## Appendix: Random-alloy ceiling on isolated dopants

If boron atoms occupy the sites of a SiGe lattice at random, and a boron atom is active when none of its $z$ neighbouring sites holds another boron atom, then the active fraction of all lattice sites is $c(1-c)^z$, where $c$ is the boron site fraction. This function has a maximum, so adding boron beyond a certain amount lowers the number of active atoms. The derivation below gives the position and height of the maximum, the boron content needed for a chosen active concentration, and the statistical spread in a finite crystal.

### 1. Premises and conventions

**P1. Substitution.** Every lattice site holds one atom of Si, Ge or B. There are no vacancies and no interstitial atoms.

**P2. Random placement.** The occupant of each site is drawn independently of all other sites, with the same probabilities everywhere, and stays where it was placed. The probability of boron is $c$, with $0\le c\le 1$. The probability of germanium is $(1-c)x$ and that of silicon is $(1-c)(1-x)$, where $x$ is the germanium fraction of the host atoms.

**P3. Isolation criterion.** A boron atom is active if none of its $z$ neighbouring sites holds boron, and inactive otherwise. Silicon and germanium neighbours count alike.

**P4. Geometry.** The crystal has $N$ sites and periodic boundaries. Each site has the same number $z\ge 1$ of neighbours, and the relation is mutual: if $j$ is a neighbour of $i$, then $i$ is a neighbour of $j$.

Two fractions must be kept apart. The *active site fraction* $f$ is the expected number of active boron atoms divided by the number of all lattice sites. The *activation ratio* $\eta$ is the expected number of active boron atoms divided by the expected number of boron atoms. Since the latter number is $Nc$, the two are related by $f=c\,\eta$.

The site fraction follows from the growth rates. Let $r_\mathrm{B}$, $r_\mathrm{Si}$ and $r_\mathrm{Ge}$ be the numbers of atoms built into lattice sites per unit area and time, all constant during growth. By P1 every site is filled by one of the three species, so

$$c=\frac{r_\mathrm{B}}{r_\mathrm{B}+r_\mathrm{Si}+r_\mathrm{Ge}} .$$

These are incorporation rates, not gas flows.

### 2. The active site fraction

Let $n_i=1$ if site $i$ holds boron and $n_i=0$ if it holds silicon or germanium. By P2 the probability that a site holds no boron is the sum over both host species,

$$(1-c)x+(1-c)(1-x)=1-c .$$

The germanium fraction $x$ has dropped out. At fixed $c$ it therefore has no influence on the active site fraction.

Write $\mathcal N(i)$ for the set of the $z$ neighbours of site $i$. The quantity

$$A_i=n_i\prod_{k\in\mathcal N(i)}(1-n_k)$$

equals 1 if site $i$ holds an active boron atom. It equals 0 in all other cases: the first factor vanishes if the site holds no boron, and one of the other factors vanishes if a neighbour holds boron.

The $z+1$ factors refer to $z+1$ different sites. These are independent by P2, so the expectation of the product is the product of the expectations. With $\langle n_i\rangle=c$ and $\langle 1-n_k\rangle=1-c$,

$$f(c)=\langle A_i\rangle=c\,(1-c)^z .$$

The expected number of active atoms is the sum of $\langle A_i\rangle$ over all sites, which is $Nf$. This sum needs no independence between different $A_i$, because expectation is linear. The activation ratio is

$$\eta(c)=\frac{f(c)}{c}=(1-c)^z\qquad (c>0).$$

It falls as boron is added, while the number of boron atoms rises. The ceiling results from these two opposing trends.

### 3. The maximum

The height of the maximum follows from the inequality between the arithmetic and the geometric mean, which holds for non-negative numbers. Consider the $z+1$ numbers consisting of $zc$ once and $1-c$ taken $z$ times. Their sum does not depend on $c$:

$$zc+z(1-c)=z .$$

Their arithmetic mean is therefore $z/(z+1)$, and the inequality gives

$$zc\,(1-c)^z\le\left(\frac{z}{z+1}\right)^{z+1}.$$

Division by $z$ yields the ceiling

$$f(c)\le f_\ast=\frac{z^z}{(z+1)^{z+1}} .$$

Equality holds if and only if all the numbers are equal, that is, if $zc=1-c$. This fixes the optimum site fraction,

$$c_\ast=\frac{1}{z+1} .$$

The maximum is thus global on $0\le c\le1$, and it is attained at a single point. The activation ratio there is

$$\eta_\ast=\left(\frac{z}{z+1}\right)^z .$$

In terms of the incorporation rates, $c/(1-c)=r_\mathrm{B}/(r_\mathrm{Si}+r_\mathrm{Ge})$. The optimum condition $zc=1-c$ therefore reads

$$r_\mathrm{B}=\frac{r_\mathrm{Si}+r_\mathrm{Ge}}{z} .$$

**Dependence on the number of excluded neighbours.** Treat $z$ as a continuous positive variable. Then

$$\ln f_\ast=z\ln z-(z+1)\ln(z+1),\qquad \frac{d\ln f_\ast}{dz}=\ln\frac{z}{z+1}<0 .$$

A larger excluded neighbourhood lowers the ceiling. Moreover,

$$(z+1)f_\ast=\left(1+\frac1z\right)^{-z}\longrightarrow\frac1e\qquad(z\to\infty),$$

so the activation ratio at the optimum tends to $1/e$ for a large neighbourhood.

### 4. Why further boron reduces the active number

The derivative of $f$ follows from the product rule:

$$f'(c)=(1-c)^z-zc(1-c)^{z-1}=(1-c)^{z-1}\,[1-(z+1)c] .$$

Each of the two terms in the middle expression has a direct meaning. Assign to every site an independent random number $u_i$, uniform between 0 and 1, and place boron where $u_i<c$. This reproduces P2. Raising $c$ by a small amount $dc$ converts the host sites with $c\le u_i<c+dc$ into boron sites, and their expected number is $N\,dc$. To first order in $dc$, these conversions can be counted one at a time.

- The new boron atom is itself active if its $z$ neighbours hold no boron. This happens with probability $(1-c)^z$ and gives the gain.
- Before the conversion, a given neighbour was an active boron atom if it held boron and its other $z-1$ neighbours did not. The probability is $c(1-c)^{z-1}$, because the converted site was known to be free of boron. The new atom deactivates that neighbour. There are $z$ neighbours, so the expected loss is $zc(1-c)^{z-1}$.

Boron atoms that are not neighbours of the converted site keep their state. The net gain per converted site is therefore $f'(c)$. Gain and loss balance when $1-c=zc$, which is again $c=c_\ast$.

For $0<c<1$ the factor $(1-c)^{z-1}$ is positive, so the sign of $f'$ is that of $1-(z+1)c$. Hence $f$ rises strictly from $0$ to $f_\ast$ on $0\le c\le c_\ast$ and falls strictly from $f_\ast$ to $0$ on $c_\ast\le c\le1$.

**Sensitivity near the optimum.** Let $c=(1+\varepsilon)c_\ast$, where $\varepsilon$ is the relative deviation of the boron site fraction. Then

$$1-c=\frac{z-\varepsilon}{z+1}=\frac{z}{z+1}\left(1-\frac{\varepsilon}{z}\right),$$

and division of $f(c)$ by $f_\ast$ gives

$$\frac{f(c)}{f_\ast}=(1+\varepsilon)\left(1-\frac{\varepsilon}{z}\right)^z .$$

The logarithm of the right-hand side is $\varepsilon-\varepsilon^2/2-\varepsilon-\varepsilon^2/(2z)$ up to terms of third order. The linear terms cancel, and

$$\frac{f(c)}{f_\ast}=1-\frac{z+1}{2z}\,\varepsilon^2+O(\varepsilon^3).$$

A small relative error in the boron content thus lowers the active number in second order.

### 5. Boron content for a chosen active concentration

Let $n_\mathrm{s}$ be the number of lattice sites per volume, taken as independent of $c$. The total boron concentration is $n_\mathrm{B}=n_\mathrm{s}c$, and the expected active concentration is

$$n_\mathrm{a}=n_\mathrm{s}\,c(1-c)^z\le n_\mathrm{s}\,\frac{z^z}{(z+1)^{z+1}} .$$

For a chosen active concentration $n_\mathrm{t}$, the site fraction must satisfy

$$c(1-c)^z=\frac{n_\mathrm{t}}{n_\mathrm{s}} .$$

The monotonic branches found in Section 4 settle the number of solutions. If $0<n_\mathrm{t}/n_\mathrm{s}<f_\ast$, continuity gives one solution $c_1$ below $c_\ast$ and one solution $c_2$ above it. If $n_\mathrm{t}/n_\mathrm{s}=f_\ast$, the two merge at $c_\ast$. If $n_\mathrm{t}/n_\mathrm{s}>f_\ast$, there is no solution.

Both solutions give the same active concentration, but the inactive concentration $n_\mathrm{s}c-n_\mathrm{t}$ is smaller for $c_1$. A measured active concentration below the ceiling therefore does not determine the boron content by itself within this model. The total concentration, or the branch, must also be known.

### 6. Spread in a finite crystal

The ceiling concerns an expectation value. The actual number of active atoms, $N_\mathrm{a}=\sum_iA_i$, varies from one random arrangement to another. Its variance is derived here for the diamond lattice with the $z=4$ nearest neighbours excluded, and with a periodic cube of at least two cubic unit cells along each edge.

Two geometric facts are needed. First, nearest neighbours lie on opposite sublattices, so two neighbours of the same site are never neighbours of each other. Second, two different sites have at most one common neighbour. To see this, write the four bond vectors from one sublattice as

$$\frac a4(1,1,1),\quad \frac a4(1,-1,-1),\quad \frac a4(-1,1,-1),\quad \frac a4(-1,-1,1),$$

where $a$ is the edge of the cubic cell. Two sites of one sublattice share a neighbour if their separation is a difference of two different bond vectors. The 12 ordered differences are the vectors with one zero component and two components $\pm a/2$. They are all different, and the periodic boundaries do not identify any two of them, since their components differ by at most $a$ while the period is at least $2a$. Each separation thus belongs to one common neighbour. The same holds on the other sublattice, where all bond vectors are reversed.

Every site $i$ consequently has $z$ neighbours and $z(z-1)$ sites with which it shares one neighbour. The covariances of $A_i$ and $A_j$ are as follows.

- **Same site.** Since $A_i^2=A_i$, the variance is $f-f^2$.
- **Neighbouring sites.** Both cannot be active, so $\langle A_iA_j\rangle=0$ and the covariance is $-f^2$.
- **One common neighbour.** Two sites must hold boron and $2z-1$ different sites must not. Thus $\langle A_iA_j\rangle=c^2(1-c)^{2z-1}=f^2/(1-c)$, and the covariance is $f^2c/(1-c)$.
- **All other pairs.** $A_i$ and $A_j$ depend on separate sets of sites, so the covariance is zero.

Summing over all pairs gives

$$\operatorname{Var}N_\mathrm{a}=N\left[f-(z+1)f^2+z(z-1)\frac{c}{1-c}f^2\right].$$

At the optimum $c/(1-c)=1/z$. The last term becomes $(z-1)f_\ast^2$, and the bracket simplifies:

$$\operatorname{Var}N_\mathrm{a}=N f_\ast(1-2f_\ast)\qquad(c=c_\ast).$$

The variance of the fraction $N_\mathrm{a}/N$ is smaller by the factor $N^2$ and so falls as $1/N$. By Chebyshev's inequality, the probability that $N_\mathrm{a}/N$ differs from $f$ by more than any fixed amount tends to zero as $N\to\infty$. In this limit the expected fraction is also the fraction found in a single crystal.

### 7. The role of random placement

The ceiling $f_\ast$ rests on P2. Without it, P3 and P4 still give a bound. Count the pairs formed by an active boron atom and one of its neighbouring sites. There are $zN_\mathrm{a}$ such pairs, and each ends on a site without boron. There are at most $N-N_\mathrm{a}$ sites without boron, and each belongs to at most $z$ pairs. Therefore

$$zN_\mathrm{a}\le z(N-N_\mathrm{a}),\qquad\text{so}\qquad \frac{N_\mathrm{a}}{N}\le\frac12 .$$

On the diamond lattice with nearest-neighbour exclusion this bound is reached by the arrangement with boron on all sites of one sublattice and host atoms on the other. No boron atom then has a boron neighbour. The difference between $1/2$ and $f_\ast$ is thus due to the random arrangement, not to the isolation criterion alone.

### 8. Numerical illustration: SiGe:B with four excluded neighbours

Consider a model SiGe:B layer on the diamond lattice, with the $z=4$ nearest neighbours excluded. The cubic cell has an assumed edge $a=$ 0.55 nm, independent of the boron content. The cell contains 8 sites, so the site density is $n_\mathrm{s}=8/a^3=$ 4.81 × 10²² cm$^{-3}$.

The optimum site fraction is $c_\ast=1/5$, which requires a boron incorporation rate equal to one quarter of the combined silicon and germanium rate. The ceiling and the activation ratio are

$$f_\ast=\frac{4^4}{5^5},\qquad \eta_\ast=\left(\frac45\right)^4,$$

with the values 8.19 % of all sites and 41.0 % of the boron atoms. The concentrations at the optimum are:

| Quantity | Value in cm$^{-3}$ |
|---|---|
| Total boron, $n_\mathrm{s}c_\ast$ | 9.62 × 10²¹ |
| Active boron, $n_\mathrm{s}f_\ast$ | 3.94 × 10²¹ |
| Inactive boron, $n_\mathrm{s}(c_\ast-f_\ast)$ | 5.68 × 10²¹ |

Now let the chosen active concentration be $n_\mathrm{t}=$ 3 × 10²¹ cm$^{-3}$, which lies below the ceiling. Numerical solution of $c(1-c)^4=n_\mathrm{t}/n_\mathrm{s}$ gives $c_1=$ 0.0916 and $c_2=$ 0.350. The corresponding total boron concentrations are 4.41 × 10²¹ cm$^{-3}$ and 1.68 × 10²² cm$^{-3}$. The first reaches the chosen value with less boron.

The boron site fraction $c$ runs from 0 to 1 in the figure, which shows the expected active concentration $n_\mathrm{a}$ for $z=4$ and a fixed cell edge $a=$ 0.55 nm. The curve rises to its ceiling at $c_\ast$ and then falls towards zero. It crosses the chosen concentration $n_\mathrm{t}=$ 3 × 10²¹ cm$^{-3}$ twice, at $c_1$ on the rising branch and at $c_2$ on the falling one.

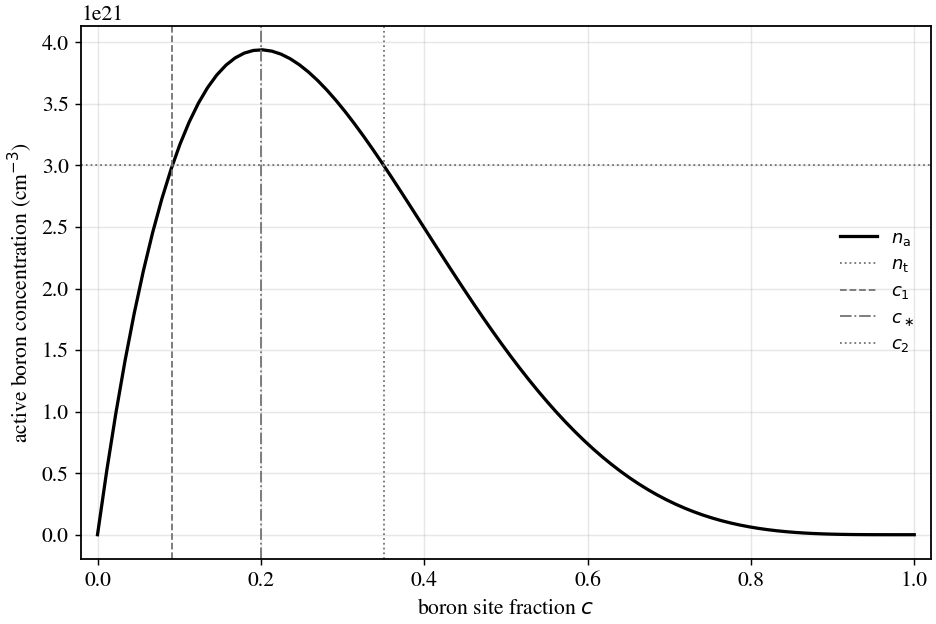

For the spread, take a periodic cube with 20 cells along each edge, which contains $N=8\times$ 20$^3$ sites. At the optimum the expected number of active atoms is $Nf_\ast=$ 5240, and the standard deviation is $\sqrt{Nf_\ast(1-2f_\ast)}=$ 66.2. In this model layer, random placement therefore limits the expected active boron concentration to 3.94 × 10²¹ cm$^{-3}$, whatever the total boron content.